\section{Codimension of intersections between Kramers doublets}

Two Kramers doublets of a molecule with an odd number of electrons become degenerate when five real conditions on the nuclear coordinates are met, or three if the nuclei keep a mirror plane. This appendix derives these counts, the count of two for an even electron number or a spin-free Hamiltonian, and the SU(2) holonomy that takes the place of the Berry phase. It then applies the results to a fourfold level of an octahedral ion.

\subsection{Premises and conventions}

The nuclei are clamped at a geometry $Q=(Q_1,\dots,Q_f)$, where $f$ is the number of internal coordinates. The Pauli matrices are written $\sigma_1,\sigma_2,\sigma_3$, or $\tau_1,\tau_2,\tau_3$ when they act on the index that distinguishes two levels. We use four premises.

(i) The Hamiltonian $H(Q)$ of the $N$ electrons, spin--orbit coupling included, is Hermitian and depends smoothly on $Q$. It acts on a fixed, finite-dimensional space of states, which time reversal and the symmetry operations used below map onto itself.

(ii) There is no external magnetic field, and $H(Q)$ commutes with the time-reversal operator
\begin{equation}
T=Y_1Y_2\cdots Y_N\,K,\qquad
Y=-i\sigma_2=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.
\label{eq:T}
\end{equation}
Here $K$ is complex conjugation and $Y_j$ acts on the spin of electron $j$; in a four-component representation it acts on the large and small components alike. Since $Y$ is real and unitary with $Y^2=-1$,
\begin{equation}
\langle T\phi|T\psi\rangle=\langle\psi|\phi\rangle,\qquad T^2=(-1)^N .
\label{eq:anti}
\end{equation}

(iii) Near a geometry $Q_0$, the two levels whose crossing is studied are separated from all other levels by a nonzero gap.

(iv) When the degeneracy of these levels is equivalent to the vanishing of $k$ smooth real functions of $Q$, and $Q_0$ is a point of degeneracy, the $k\times f$ Jacobian matrix of the functions has rank $k$ at $Q_0$.

By the implicit function theorem, premise (iv) makes the degenerate geometries near $Q_0$ a smooth manifold of dimension $f-k$. This manifold is the seam, and $k$ is its codimension. When the nuclei are constrained to keep a symmetry, $f$ counts the coordinates that preserve it.

\subsection{Reduction to four states}

Let $N$ be odd. Setting $\phi=T\psi$ in Eq.~\eqref{eq:anti} gives $-\langle\psi|T\psi\rangle=\langle\psi|T\psi\rangle$, so $T\psi$ is orthogonal to $\psi$. If $\psi$ is an eigenstate of $H$, premise (ii) makes $T\psi$ an eigenstate with the same energy. This is Kramers' theorem, and the pair $(\psi,T\psi)$ is a Kramers doublet. Equation~\eqref{eq:anti} also shows that the orthogonal complement of a $T$-invariant subspace is $T$-invariant. Pairs can therefore be split off one after another, and every $T$-invariant subspace has an orthonormal basis of Kramers pairs.

Let $P(Q)$ project onto the four states of the two doublets, and put $P_0=P(Q_0)$. By premise (iii), $P(Q)$ is the integral of the resolvent of $H(Q)$ along a fixed contour that encloses these levels and no others. It is thus smooth in $Q$, even where the two doublets meet. It commutes with $T$, because $T$ maps each eigenspace onto itself. In the range of $P_0$ choose the ordered orthonormal basis
\begin{equation}
|1\rangle,\quad T|1\rangle,\quad |2\rangle,\quad T|2\rangle ,
\label{eq:basis}
\end{equation}
and carry it to neighbouring geometries with
\begin{equation}
X(Q)=P(Q)P_0\,\bigl[P_0P(Q)P_0\bigr]^{-1/2}.
\label{eq:X}
\end{equation}
The inverse square root is taken on the range of $P_0$, where the bracket is positive definite for $Q$ near $Q_0$. Multiplying out gives $X^\dagger X=P_0$, so the carried basis is orthonormal. The operator $X$ commutes with $T$ and with every unitary symmetry common to $H(Q_0)$ and $H(Q)$, because the projectors do and the inverse square root is a real function. The carried basis therefore keeps both the form \eqref{eq:basis} and its symmetry labels.

The range of $P(Q)$ is invariant under $H(Q)$. The $4\times4$ matrix $\mathsf H(Q)$ of the Hamiltonian in the carried basis is consequently a smooth function whose eigenvalues are the energies of the two doublets.

\subsection{The five anticommuting matrices}

For each pair of the basis, $T$ sends $a|j\rangle+b\,T|j\rangle$ to $-b^*|j\rangle+a^*T|j\rangle$. On columns of four coefficients it therefore acts as $(1\otimes Y)K$, where the first factor refers to the index $j=1,2$ and the second to the partner within a pair. Divide $\mathsf H$ into $2\times2$ blocks. Premise (ii) requires of every block $Z$ that
\begin{equation}
YZ^*Y^{-1}=Z .
\label{eq:block}
\end{equation}
Any $2\times2$ matrix can be written as $Z=z_0-i(z_1\sigma_1+z_2\sigma_2+z_3\sigma_3)$ with complex coefficients. Since $Y\sigma_l^*Y^{-1}=-\sigma_l$ for $l=1,2,3$, the left side of Eq.~\eqref{eq:block} has the same form with each coefficient conjugated. The condition thus says that all four coefficients are real.

A diagonal block must also be Hermitian, which removes $z_1,z_2,z_3$ and leaves a real multiple of the unit matrix. We call the two multiples $E_0+d_5$ and $E_0-d_5$. The upper off-diagonal block keeps its four real coefficients and fixes the lower one by Hermiticity. Hence
\begin{equation}
\mathsf H=\begin{pmatrix}E_0+d_5&q\\ q^\dagger&E_0-d_5\end{pmatrix},\qquad
q=d_4-i(d_1\sigma_1+d_2\sigma_2+d_3\sigma_3),
\label{eq:Hblock}
\end{equation}
with six real functions $E_0,d_1,\dots,d_5$ of $Q$. Define
\begin{equation}
\Gamma_l=\tau_2\otimes\sigma_l\quad(l=1,2,3),\qquad
\Gamma_4=\tau_1\otimes1,\qquad
\Gamma_5=\tau_3\otimes1 .
\label{eq:Gamma}
\end{equation}
Equation~\eqref{eq:Hblock} then reads
\begin{equation}
\mathsf H=E_0+\mathbf d\cdot\boldsymbol\Gamma
=E_0+\sum_{a=1}^{5}d_a\Gamma_a .
\label{eq:H}
\end{equation}
The five matrices are Hermitian and traceless, and each squares to the unit matrix. Two different members of $\Gamma_1,\Gamma_2,\Gamma_3$ share their first factor and have anticommuting second factors. Every other pair has anticommuting first factors and commuting second factors. Therefore
\begin{equation}
\Gamma_a\Gamma_b+\Gamma_b\Gamma_a=2\delta_{ab},\qquad
d_a=\tfrac14\operatorname{tr}(\Gamma_a\mathsf H).
\label{eq:cliff}
\end{equation}
The cross terms cancel in the square of $\mathbf d\cdot\boldsymbol\Gamma$, which equals $|\mathbf d|^2$ times the unit matrix. Its eigenvalues are thus $\pm|\mathbf d|$, and each occurs twice because the trace vanishes. The doublet energies and their gap are
\begin{equation}
E_\pm=E_0\pm|\mathbf d|,\qquad
\Delta=E_+-E_-=2\sqrt{d_1^2+d_2^2+d_3^2+d_4^2+d_5^2}.
\label{eq:gap}
\end{equation}

\subsection{No spatial symmetry: five conditions}

A sum of real squares vanishes when each term does, and not otherwise. In the point group $C_1$ the degeneracy of the two doublets is therefore equivalent to
\begin{equation}
d_1(Q)=d_2(Q)=d_3(Q)=d_4(Q)=d_5(Q)=0 ,
\label{eq:five}
\end{equation}
and under premise (iv) the seam has dimension $f-5$.

Premises (i)--(iii) impose no relation among these five functions. Indeed, adding $\boldsymbol\lambda\cdot\boldsymbol\Gamma$ within the four states, with any small constant real vector $\boldsymbol\lambda$, respects those premises and shifts $\mathbf d$ to $\mathbf d+\boldsymbol\lambda$. By Sard's theorem, $-\boldsymbol\lambda$ is a regular value of the map $Q\mapsto\mathbf d$ for almost every $\boldsymbol\lambda$. For $f\ge5$ this means that premise (iv) holds at every zero of the shifted map. For $f<5$ the Jacobian cannot have rank five, so almost every such shift leaves no intersection at all.

Near a point $Q_0$ of the seam, Taylor expansion gives
\begin{equation}
d_a=\mathbf g_a\cdot\delta Q+O(|\delta Q|^2),\qquad
\mathbf g_a=\nabla_Q\,d_a\big|_{Q_0},
\label{eq:cone}
\end{equation}
with $\delta Q=Q-Q_0$. The five independent vectors $\mathbf g_a$ span the branching space. By Eq.~\eqref{eq:gap} the gap grows linearly along every direction in this space, so the two surfaces form a double cone over it. The $f-5$ directions orthogonal to it are tangent to the seam.

\subsection{A mirror plane: three conditions}

Let $Q_0$ and the geometries considered share a mirror plane, so that their point group contains $C_s$. The reflection $M$ is the product of the inversion and the rotation by $\pi$ about the normal to the plane. We take the inversion to square to unity. It commutes with rotations and with $T$. Rotations commute with $T$ as well, since $T$ reverses both $i$ and the angular momentum in their exponent. A rotation by $2\pi$ multiplies each electron spinor by $-1$, so
\begin{equation}
MT=TM,\qquad M^2=(-1)^N .
\label{eq:M}
\end{equation}
For odd $N$ the eigenvalues of $M$ are $\pm i$. If $M\psi=i\psi$, antilinearity gives $MT\psi=T(i\psi)=-i\,T\psi$. Each doublet therefore contains one state of each eigenvalue, and the reflection cannot distinguish one doublet from the other.

Choose $|1\rangle$ and $|2\rangle$ in Eq.~\eqref{eq:basis} with eigenvalue $+i$. Then $M=1\otimes i\sigma_3$, which commutes with $\Gamma_3,\Gamma_4,\Gamma_5$ and anticommutes with $\Gamma_1,\Gamma_2$. The symmetry $M\mathsf HM^{-1}=\mathsf H$ forces $d_1=d_2=0$ at every geometry that keeps the plane. The matrix separates into two blocks, one for each eigenvalue $\pm i$:
\begin{equation}
\mathsf H_{\pm i}=E_0+d_4\tau_1\pm d_3\tau_2+d_5\tau_3 .
\label{eq:Cs}
\end{equation}
Time reversal maps one block onto its complex conjugate, which is the other block, and places no condition of reality on either. Degeneracy is equivalent to the three conditions
\begin{equation}
d_3(Q)=d_4(Q)=d_5(Q)=0 .
\label{eq:three}
\end{equation}
The argument used nothing about $M$ beyond its unitarity, its commutation with $H$ and Eq.~\eqref{eq:M}, so a twofold rotation axis gives three conditions too.

An inversion centre acts differently. Its eigenvalues $\pm1$ are real, so Kramers partners have the same parity. For two doublets of equal parity the inversion is a multiple of the unit matrix, and all five conditions remain. For opposite parities it forces $q=0$, and the single condition $d_5=0$ remains.

\subsection{Even electron number or no spin--orbit coupling: two conditions}

For even $N$ we have $T^2=1$, and we consider two nondegenerate levels that meet at $Q_0$. For any state $\psi$, both $\psi+T\psi$ and $i(\psi-T\psi)$ are unchanged by $T$, and at least one of them is nonzero. Normalising such a state and repeating the construction in its orthogonal complement gives a basis with $T|j\rangle=|j\rangle$, which Eq.~\eqref{eq:X} carries to neighbouring geometries. By Eq.~\eqref{eq:anti} and premise (ii), $\langle j|H|j'\rangle$ equals its own complex conjugate in this basis. The $2\times2$ matrix is real and symmetric:
\begin{equation}
\mathsf H=E_0+d_4\tau_1+d_5\tau_3,\qquad
\Delta=2\sqrt{d_4^2+d_5^2}.
\label{eq:real}
\end{equation}
Degeneracy needs two conditions. A mirror plane now has the real eigenvalues $\pm1$, and $T$ preserves each of its eigenspaces. For two states with the same eigenvalue the count remains two. For opposite eigenvalues $d_4$ vanishes by symmetry and the count is one.

Now let $N$ be arbitrary and let $H$ be a spin-free operator on two-component spinors. It commutes with the total spin $\mathbf S$ as well as with $T$. Since $Y_1\cdots Y_N=\exp(-i\pi S_y/\hbar)$, it also commutes with
\begin{equation}
\exp(i\pi S_y/\hbar)\,T=K,\qquad K^2=1 .
\label{eq:K}
\end{equation}
The operators $\mathbf S^2$ and $S_z$ are real, so $K$ preserves each sector of given spin quantum numbers $S$ and $M_S$. Within a sector the preceding construction applies with $K$ in place of $T$ and gives Eq.~\eqref{eq:real}. Two terms of equal spin therefore meet under two conditions, whatever the parity of $N$. For two spin doublets this is Eq.~\eqref{eq:H} with $d_1=d_2=d_3=0$. Terms of different spin have no matrix element between them and meet under one condition.

The counts for two levels that no symmetry label distinguishes are as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
Case & $C_1$ & $C_s$\\
\hline
Odd $N$, with spin--orbit coupling & 5 & 3\\
Even $N$, with spin--orbit coupling & 2 & 2\\
Any $N$, spin-free, equal $S$ & 2 & 2\\
\hline
\end{tabular}
\end{center}
A nonlinear molecule of $N_{\rm at}$ atoms has $f=3N_{\rm at}-6$, and $2N_{\rm at}-3$ coordinates keep it planar. For odd $N$ its seams have dimension $3N_{\rm at}-11$ in $C_1$ and $2N_{\rm at}-6$ among planar geometries. A bent triatomic molecule is planar at every geometry, so its Kramers doublets meet at isolated points, whereas two spin-free terms of the same symmetry meet along curves.

\subsection{The SU(2) holonomy}

Let $N$ be odd, and let the nuclei be carried around a closed path on which $\Delta>0$. Choose along the path a smooth, single-valued orthonormal frame $\psi_1,\ \psi_2=T\psi_1$ of the lower doublet. By the adiabatic theorem, in the limit of slow motion a state that starts in this doublet stays in it. After the dynamical factor $\exp(-i\int E_-\,\mathrm dt/\hbar)$ is removed, the state $\psi=c_1\psi_1+c_2\psi_2$ obeys $\langle\psi_j|\mathrm d\psi\rangle=0$. For the column $c$ of its coefficients this reads
\begin{equation}
\mathrm dc=-Ac,\qquad A_{jj'}=\langle\psi_j|\mathrm d\psi_{j'}\rangle .
\label{eq:transport}
\end{equation}
One circuit multiplies $c$ by the holonomy
\begin{equation}
U=\mathcal P\exp\Bigl(-\oint A\Bigr),
\label{eq:U}
\end{equation}
where $\mathcal P$ places later parts of the path to the left.

Orthonormality of the frame makes $A$ anti-Hermitian. Equation~\eqref{eq:anti} gives in addition
\begin{equation}
A_{22}=\langle T\psi_1|T\,\mathrm d\psi_1\rangle
=\langle\mathrm d\psi_1|\psi_1\rangle=-A_{11},
\label{eq:traceless}
\end{equation}
so $A$ is traceless. Hence $U$ is unitary with unit determinant: it belongs to SU(2). A change of frame replaces $U$ by $g^{-1}Ug$, where $g$ is the change at the starting point, and leaves $\operatorname{tr}U$ unchanged.

To evaluate $U$, write the frame as a $4\times2$ matrix $\Psi$ of coefficients in the carried basis. Then $A=\Psi^\dagger\mathrm d\Psi+\Psi^\dagger B\Psi$, where $B$ contains the overlaps of the basis states with their differentials. Let $U_0$ be the transport generated by the first term. Along the path, $\mathrm d(U_0^{-1}U)=-U_0^{-1}\Psi^\dagger B\Psi\,U$, and unitarity gives $\|U-U_0\|\le\oint\|B\|$ in the operator norm. The basis is smooth at $Q_0$, so this bound tends to zero with the length of the loop. The formulas below, in which $B$ is omitted, thus hold for any loop if the basis does not depend on $Q$, and otherwise in the limit of a loop shrunk towards $Q_0$ at fixed shape.

Equation~\eqref{eq:Hblock} gives $q^\dagger q=d_1^2+d_2^2+d_3^2+d_4^2=\det q$. We may therefore put
\begin{equation}
d_5=|\mathbf d|\cos\chi,\qquad q=|\mathbf d|\sin\chi\;u,\qquad u\in\mathrm{SU}(2).
\label{eq:polar}
\end{equation}
For $0\le\chi<\pi$ take
\begin{equation}
\Psi=\begin{pmatrix}-\sin(\chi/2)\,u\\ \cos(\chi/2)\,1\end{pmatrix}.
\label{eq:frame}
\end{equation}
Block multiplication and the addition theorems give $(\mathbf d\cdot\boldsymbol\Gamma)\Psi=-|\mathbf d|\Psi$ and $\Psi^\dagger\Psi=1$. Both blocks satisfy Eq.~\eqref{eq:block}, so the second column is the time reverse of the first. In $\Psi^\dagger\mathrm d\Psi$ the terms in $\mathrm d\chi$ cancel between the two blocks, leaving
\begin{equation}
A=\sin^2(\chi/2)\;u^\dagger\mathrm du .
\label{eq:A}
\end{equation}
The connection depends on the direction of $\mathbf d$ and not on its length.

Consider the circle of fixed $\chi$ on which
\begin{equation}
d_4=|\mathbf d|\sin\chi\cos\varphi,\qquad
(d_1,d_2,d_3)=|\mathbf d|\sin\chi\sin\varphi\;\mathbf m ,
\label{eq:circle}
\end{equation}
where $\mathbf m$ is a fixed unit vector and $\varphi$ runs from $0$ to $2\pi$. By premise (iv), the $d_a$ can serve as five of the nuclear coordinates near a $C_1$ seam, so every sufficiently small circle of this kind is traced by a loop of geometries. On it $u=\exp(-i\varphi\,\mathbf m\cdot\boldsymbol\sigma)$ and $A=-i\sin^2(\chi/2)\,\mathbf m\cdot\boldsymbol\sigma\,\mathrm d\varphi$. The values of $A$ along the circle commute with each other, and Eq.~\eqref{eq:U} integrates to
\begin{equation}
U_{\mathbf m}=\cos\gamma+i\sin\gamma\;\mathbf m\cdot\boldsymbol\sigma,\qquad
\gamma=\pi(1-\cos\chi).
\label{eq:Um}
\end{equation}
As $\chi$ and $\mathbf m$ vary, these matrices fill SU(2). All the circles can be joined to one base point along the line $u=1$, on which $A=0$. The holonomy group is therefore the whole of SU(2).

Circles with the same $\chi$ and $|\mathbf d|$ start at the same point. For two of them the Pauli algebra gives
\begin{equation}
U_{\mathbf m}U_{\mathbf m'}-U_{\mathbf m'}U_{\mathbf m}
=-2i\sin^2\gamma\;(\mathbf m\times\mathbf m')\cdot\boldsymbol\sigma .
\label{eq:comm}
\end{equation}
Define $W=U_{\mathbf m}^{-1}U_{\mathbf m'}^{-1}U_{\mathbf m}U_{\mathbf m'}$, and multiply each side of Eq.~\eqref{eq:comm} from the left by its adjoint. The left side becomes $2-W-W^\dagger$, which for an SU(2) matrix equals $2-\operatorname{tr}W$. Thus
\begin{equation}
\tfrac12\operatorname{tr}W=1-2\sin^4\gamma\;|\mathbf m\times\mathbf m'|^2 .
\label{eq:W}
\end{equation}
This quantity is independent of the frame and equals $1$ for commuting holonomies.

The lower codimensions give subgroups. On a path that keeps a mirror plane, $d_1=d_2=0$ and $u=\exp(-i\varphi\sigma_3)$. Equation~\eqref{eq:A} is then diagonal even if $\chi$ varies, and
\begin{equation}
U=\exp\bigl(\tfrac{i}{2}\Omega\sigma_3\bigr),\qquad
\Omega=\oint(1-\cos\chi)\,\mathrm d\varphi .
\label{eq:U1}
\end{equation}
The partners acquire opposite Berry phases $\pm\Omega/2$, where $\Omega$ is the solid angle of the loop in the space with right-handed axes $(d_4,d_3,d_5)$. In the real case of Eq.~\eqref{eq:real}, put $d_4=|\mathbf d|\sin\chi$ and $d_5=|\mathbf d|\cos\chi$ with $\chi$ unrestricted. The lower eigenvector $(-\sin(\chi/2),\cos(\chi/2))$ is real and normalised, so it satisfies the transport condition. It changes sign when $\chi$ advances by $2\pi$, and one circuit of the seam gives $U=-1$. Codimensions five, three and two thus go with the holonomy groups SU(2), U(1) and $\{1,-1\}$.

\subsection{Illustration: a $\Gamma_8$ level of an octahedral hexahalide ion}

We model an octahedral rhenium or iridium hexahalide ion by assuming an odd electron number and an isolated fourfold level of even parity, $\Gamma_{8g}$. This symbol names a representation of the octahedral double group and is unrelated to the matrices \eqref{eq:Gamma}. The four states are taken to be independent of geometry, and their coupling to one $e_g$ mode $(Q_\theta,Q_\epsilon)$ and one $t_{2g}$ mode $(Q_\xi,Q_\eta,Q_\zeta)$ is taken to be linear. The axes $x,y,z$ lie along the metal--halogen bonds.

The states transform like those of an angular momentum $J=3/2$. We use dimensionless matrices $J_x,J_y,J_z$ with Condon--Shortley phases and $T|m\rangle=(-1)^{3/2-m}|-m\rangle$. The ordered basis
\begin{equation}
|3/2\rangle,\quad|-3/2\rangle,\quad|-1/2\rangle,\quad|1/2\rangle
\label{eq:Jbasis}
\end{equation}
then has the form \eqref{eq:basis}. The raising operator $J_x+iJ_y$ has the elements $\sqrt3$, $2$, $\sqrt3$ between successive values of $m$. Inserting them in the five quadrupole operators gives
\begin{equation}
\begin{aligned}
O_\theta&=(2J_z^2-J_x^2-J_y^2)/3=\Gamma_5, &
O_\epsilon&=(J_x^2-J_y^2)/\sqrt3=\Gamma_4,\\
O_\xi&=(J_yJ_z+J_zJ_y)/\sqrt3=\Gamma_1, &
O_\eta&=(J_zJ_x+J_xJ_z)/\sqrt3=-\Gamma_2,\\
O_\zeta&=(J_xJ_y+J_yJ_x)/\sqrt3=\Gamma_3 .
\end{aligned}
\label{eq:O}
\end{equation}
The first two transform as $e_g$ and the last three as $t_{2g}$. Each nuclear coordinate is defined to transform like the operator with the same label. By Schur's lemma each mode has one coupling constant, so that
\begin{equation}
\mathsf H=E_0(Q)+V_E(Q_\theta O_\theta+Q_\epsilon O_\epsilon)
+V_T(Q_\xi O_\xi+Q_\eta O_\eta+Q_\zeta O_\zeta).
\label{eq:JT}
\end{equation}
The term $E_0$ contains the elastic energy and enters neither the gap nor the holonomy. Comparison with Eq.~\eqref{eq:H} gives
\begin{equation}
\begin{aligned}
\mathbf d&=(V_TQ_\xi,\,-V_TQ_\eta,\,V_TQ_\zeta,\,V_EQ_\epsilon,\,V_EQ_\theta),\\
\Delta&=2\sqrt{V_E^2(Q_\theta^2+Q_\epsilon^2)+V_T^2(Q_\xi^2+Q_\eta^2+Q_\zeta^2)} .
\end{aligned}
\label{eq:JTgap}
\end{equation}
The Jacobian determinant is $-V_E^2V_T^3$, so premise (iv) holds when both couplings are nonzero. The five distortions keep the inversion centre, which leaves the count at five because all four states have the same parity. In the space of these modes the seam is the single octahedral point. The reflection $z\to-z$ acts on the basis \eqref{eq:Jbasis} as $\exp(-i\pi J_z)=1\otimes i\sigma_3$. Keeping this plane requires $Q_\xi=Q_\eta=0$ and leaves the three conditions $Q_\theta=Q_\epsilon=Q_\zeta=0$.

Take the assumed couplings $V_E=0.8$~eV/\AA{} and $V_T=0.4$~eV/\AA; the numbers that follow belong to this model. If the three conditions just named are met but the plane is broken by $Q_\xi=0.02$~\AA{} with $Q_\eta=0$, Eq.~\eqref{eq:JTgap} leaves a gap of $16$~meV.

For the holonomy, start from $Q_\theta=a=0.03$~\AA{} and $Q_\epsilon=b=0.04$~\AA, with no $t_{2g}$ distortion. There $\Delta=2V_E\sqrt{a^2+b^2}=80$~meV and $\cos\chi=a/\sqrt{a^2+b^2}=0.600$. By Eq.~\eqref{eq:frame} the lower doublet consists of
\begin{equation}
\psi_1=-0.447\,|3/2\rangle+0.894\,|-1/2\rangle
\label{eq:psi1}
\end{equation}
and its time reverse $\psi_2$. Define the loop $C_\zeta$ by
\begin{equation}
Q_\theta=a,\qquad Q_\epsilon=b\cos\varphi,\qquad
Q_\zeta=(V_E/V_T)\,b\sin\varphi ,
\label{eq:loop}
\end{equation}
with the other two coordinates zero, and the loop $C_\xi$ in the same way with $Q_\xi$ in place of $Q_\zeta$. The $t_{2g}$ amplitude is $0.0800$~\AA, and the gap is constant on both loops. They are circles of the form \eqref{eq:circle}, with $\mathbf m=(0,0,1)$ for $C_\zeta$ and $\mathbf m'=(1,0,0)$ for $C_\xi$, and Eq.~\eqref{eq:Um} gives $\gamma=1.26$~rad for each.

The loop $C_\zeta$ keeps the plane $z=0$. It multiplies $\psi_1$ by $e^{i\gamma}$ and $\psi_2$ by $e^{-i\gamma}$ without mixing them. The loop $C_\xi$ breaks that plane and turns $\psi_1$ into $\cos\gamma\,\psi_1+i\sin\gamma\,\psi_2$, so in the adiabatic limit the ion returns in the Kramers partner of its initial state with probability $\sin^2\gamma=0.905$. Finally, let the nuclei traverse $C_\xi$, then $C_\zeta$, then $C_\xi$ backwards and $C_\zeta$ backwards. Each loop has been run once in each direction, so commuting holonomies would cancel and give $\tfrac12\operatorname{tr}W=1$. Equation~\eqref{eq:W} gives instead
\begin{equation}
\tfrac12\operatorname{tr}W=1-2\sin^4\gamma=-0.636.
\label{eq:final}
\end{equation}

The distortion $Q_\theta=a$ sets the angle $\gamma$, and the figure shows how the transfer probability $\sin^2\gamma$ and $\tfrac12\operatorname{tr}W$ depend on it at fixed $b=0.04$~\AA. At $a=0$ each loop gives $U=-1$ and the holonomies commute, whereas at $a=b/\sqrt3=0.023$~\AA, where $\gamma=\pi/2$, the loop $C_\xi$ transfers the ion completely to the Kramers partner and $W=-1$. For $a\gg b$ the loops subtend a small angle at the octahedral point, so the transfer dies away and $\tfrac12\operatorname{tr}W$ returns towards $1$.

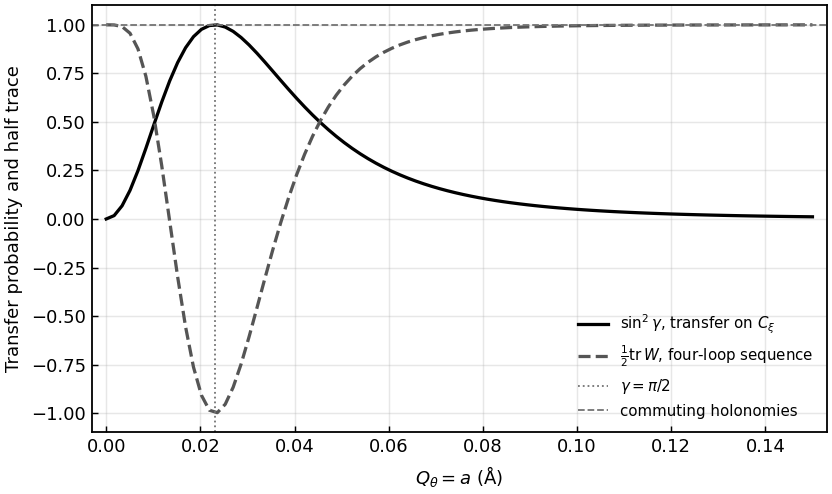

